# Threshold shift per decade when the blocking dielectric leaks

**Student:** The slope per decade of a Fowler–Nordheim transient says nothing about conduction through the blocking dielectric above the floating gate. Yet in an uncharged planar cell with coupling ratio $a$ = 0.4, most of the control-gate voltage falls across that layer. Where did we assume that it carries no current?

**Lecturer:** In the charge balance. Let us derive the slope with the leak left in. We program at constant control-gate voltage $V$ with the channel grounded, absorbing work-function differences and a constant surface potential into $V$. The floating gate is a conductor with a continuous charge $Q$, and neither dielectric traps charge.

The tunnel oxide has thickness $t_{ox}$, permittivity $\varepsilon_{ox}$ and area $S$. The blocking layer has thickness $d$, permittivity $\varepsilon_b$ and area $wS$, where $w$ measures the wrap-around and equals 1 for a planar cell. We treat both as parallel-plate capacitors and include no other capacitance:

$$C_{ox}=\frac{\varepsilon_{ox}S}{t_{ox}},\qquad C_{CG}=\frac{\varepsilon_b wS}{d},\qquad C_T=C_{ox}+C_{CG},\qquad a=\frac{C_{CG}}{C_T}.$$

Measure the threshold from that of the uncharged cell, so $V_T=-Q/C_{CG}$. The floating-gate potential is $aV+Q/C_T$, and the two fields, both taken to be positive, are

$$E=\frac{a(V-V_T)}{t_{ox}},\qquad E_b=\frac{V-t_{ox}E}{d}.\tag{1}$$

Electrons enter with current density $J=AE^2e^{-B/E}$. Assume that they leave for the control gate by the same law with other constants, $J_b=A_bE_b^2e^{-B_b/E_b}$. Then

$$\frac{dQ}{dt}=-SJ\,(1-r),\qquad r=\frac{wJ_b}{J}.\tag{2}$$

The assumption you are looking for is $r=0$.

**Student:** And how does the slope follow from that?

**Lecturer:** Use the variable $u=e^{B/E}$. Since $dE/dt=(dQ/dt)/(C_Tt_{ox})$, equation (2) becomes $du/dt=\Gamma(1-r)$, with the rate $\Gamma=(1-a)AB/\varepsilon_{ox}$. By (1), $r$ at fixed $V$ is a function of $u$. Starting from $u_0$ at $t=0$, and as long as $r<1$,

$$\Gamma t=\int_{u_0}^{u}\frac{du'}{1-r(u')}.\tag{3}$$

Equation (1) also gives $dV_T/d\ln u=t_{ox}E^2/(aB)$. The slope $s=dV_T/d\log_{10}t=(\ln 10)\,t\,dV_T/dt$ is therefore

$$s=s_0\,\frac{1-r(u)}{u}\int_{u_0}^{u}\frac{du'}{1-r(u')},\qquad s_0=\ln 10\,\frac{t_{ox}E^2}{aB}.\tag{4}$$

With $r=0$ this reads $s=s_0(1-u_0/u)$. Once $u\gg u_0$ the initial condition is forgotten, and the slope is $s_0$, with its prefactor $\ln 10$ = 2.303.

**Student:** Then the correction seems obvious. A fraction $r$ of the current is lost, so the slope should be $s_0(1-r)$.

**Lecturer:** Put a constant $r$ into (4). The two factors $1-r$ cancel. The cell charges more slowly, but it has also taken longer to reach the field $E$, and the slope per decade is proportional to the product of rate and elapsed time. A constant fractional loss slides the curve along the $\log t$ axis and leaves the slope at a given field unchanged.

**Student:** So the leak doesn't matter?

**Lecturer:** It matters because $r$ grows. Stored electrons lower $E$ and raise $E_b$. Define the growth exponent $p=d\ln r/d\ln u$. With $dE/d\ln u=-E^2/B$ and $dE_b/dE=-t_{ox}/d$,

$$p=1+\frac{2E}{B}+\frac{t_{ox}}{d}\,\frac{E^2}{B}\left(\frac{2}{E_b}+\frac{B_b}{E_b^2}\right).\tag{5}$$

The first two terms come from the falling injection and the third from the rising leak. Since $p>0$, the integrand of (4) lies between 1 and $1/[1-r(u)]$, so

$$(1-r)\left(1-\frac{u_0}{u}\right)\le\frac{s}{s_0}\le 1-\frac{u_0}{u}.\tag{6}$$

Once the initial condition is forgotten, your guess is the lower bound and the leak-free law is the upper one.

**Student:** Bounds aren't a correction. Where between them does the slope lie?

**Lecturer:** Expand (4) to first order in $r$ and drop $u_0/u$:

$$\frac{s}{s_0}\simeq 1-r+\bar r,\qquad \bar r=\frac1u\int_{u_0}^{u}r\,du'.$$

The term $-r$ is the present loss of current, and $\bar r$ is the fractional delay accumulated so far. To evaluate it, write $p'=dp/d\ln u$ and differentiate:

$$\frac{d}{du}\,\frac{ur}{1+p}=r\left[1-\frac{p'}{(1+p)^2}\right].$$

If $|p'|\ll(1+p)^2$, the bracket can be replaced by 1. The lower limit drops out for $u\gg u_0$, leaving $\bar r\simeq r/(1+p)$. The first correction is thus

$$\boxed{\,s\simeq\ln 10\,\frac{t_{ox}E^2}{aB}\left(1-\frac{p}{1+p}\,r\right)}\tag{7}$$

under the premises $u_0/u\ll r\ll1$ and $|p'|\ll(1+p)^2$.

**Student:** How large is it in our cell?

**Lecturer:** Take a planar model cell with these assumed parameters:

- Tunnel oxide: $t_{ox}$ = 7 nm, $\varepsilon_{ox}/\varepsilon_0$ = 4, $A$ = 10⁻⁶ A/V², $B$ = 25 V/nm.
- Blocking layer: $\varepsilon_b/\varepsilon_0$ = 10, $A_b$ = 10⁻⁶ A/V², $B_b$ = 15 V/nm.

The coupling $a$ = 0.4 then fixes $d$ = 26.25 nm. Apply $V$ = 22 V to an erased cell with $V_T$ = −4 V. The table gives the fractional loss of slope, $1-s/s_0$, from (7) and from numerical integration of (4). The times come from (3).

| $V_T$ (V) | $t$ (ms) | $s_0$ (V/decade) | $r$ (%) | $p$ | Loss from (7) (%) | Loss from (4) (%) |
|---|---|---|---|---|---|---|
| 4.0 | 0.0858 | 1.71 | 3.01 | 1.65 | 1.88 | 1.96 |
| 4.5 | 0.176 | 1.61 | 9.36 | 1.61 | 5.77 | 5.96 |
| 5.0 | 0.406 | 1.52 | 30.0 | 1.56 | 18.3 | 19.9 |

In each row the first correction is within a tenth of the integrated loss, while your estimate $r$ overshoots it. In the middle row the slope falls from 1.61 to 1.52 V per decade.

**Student:** You dropped two other things along the way. Couldn't they be as large as the effect you kept?

**Lecturer:** We can evaluate both. The memory term $u_0/u$, which the last column includes, is 0.057 % in the first row and decreases as $u$ grows. In the middle row $p'/(1+p)^2$ is −0.0095, and direct integration gives $\bar r$ = 0.0355 against $r/(1+p)$ = 0.0359.

**Student:** You are comparing cells at equal field, though. A program pulse fixes the time.

**Lecturer:** To first order, (3) says $u_0+\Gamma t=u(1+\bar r)$. In the same time, a leak-free cell therefore reaches a value of $\ln u$ that is larger by $\bar r$. Multiplying by $dV_T/d\ln u$, the leaking cell lags in threshold by

$$\delta V_T\simeq\frac{s_0}{\ln 10}\,\frac{r}{1+p}.$$

For the middle row that is 25.1 mV. Using the integrated time without expansion gives 25.9 mV.

**Student:** Then I make up the lag with a longer pulse.

**Lecturer:** That works below the threshold at which $r=1$. There $1-r$ vanishes linearly in $u$, so the time (3) diverges logarithmically. In (4) the linear factor beats the logarithm, and the slope tends to zero. At our bias the threshold saturates at 5.50 V, where the leak-free law would still give 1.43 V per decade.

The integrated slope (4) bends away from the leak-free law $s_0$ and plunges toward zero near 5.50 V, while your estimate $s_0(1-r)$ falls too early. The curves show the slope against threshold for our planar cell, with $a$ = 0.4 and $V$ = 22 V, starting from $V_T$ = −4 V. The first correction (7) stays close to the integrated slope up to about 5.0 V, where $r$ = 0.30, but misses the collapse at saturation.

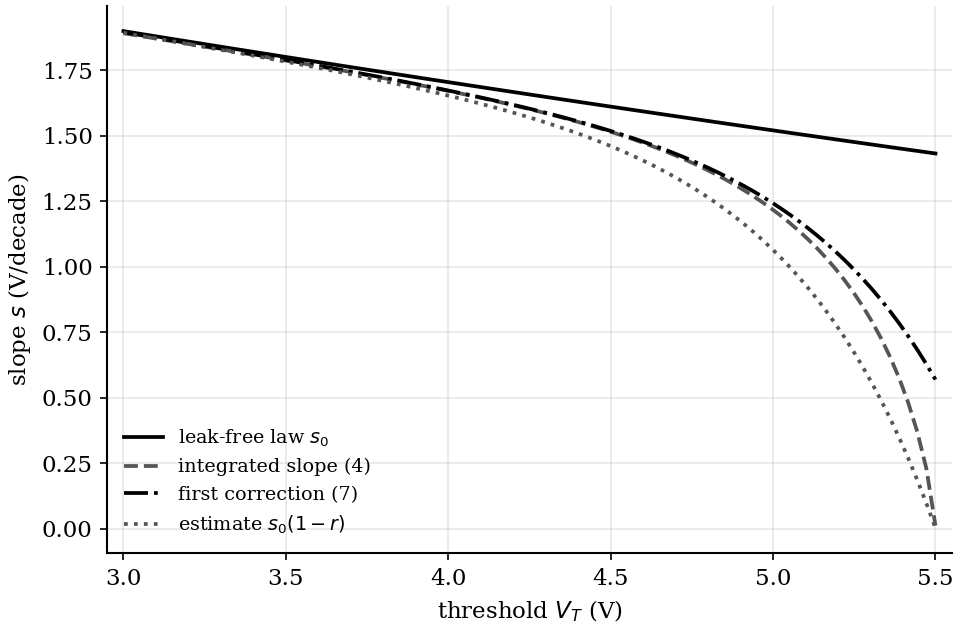

**Student:** Is the reduced coupling to blame, or did you just choose a poor dielectric?

**Lecturer:** Both enter, and these numbers belong to the model. At fixed fields $\partial\ln r/\partial\ln B_b=-B_b/E_b$, so lowering the assumed $B_b$ by 1 % raises $r$ in the middle row by 30 %.

To isolate the geometry, eliminate $V$ from (1):

$$E_b=\frac{\varepsilon_{ox}}{w\,\varepsilon_b}\,E+\frac{V_T}{d}.$$

Keep both films and wrap the control gate around until $a$ = 0.6, which takes $w$ = 2.25. The oxide field and threshold of the middle row are now reached at $V$ = 16.2 V. The blocking field falls from 0.571 to 0.349 V/nm, and $r$ falls from 0.0936 to 4.4 × 10⁻⁹. By (6), that last number bounds the fractional loss of slope caused by leakage in the wrapped cell. The planar cell, with the same films, oxide field and threshold, loses 6.0 % of its slope.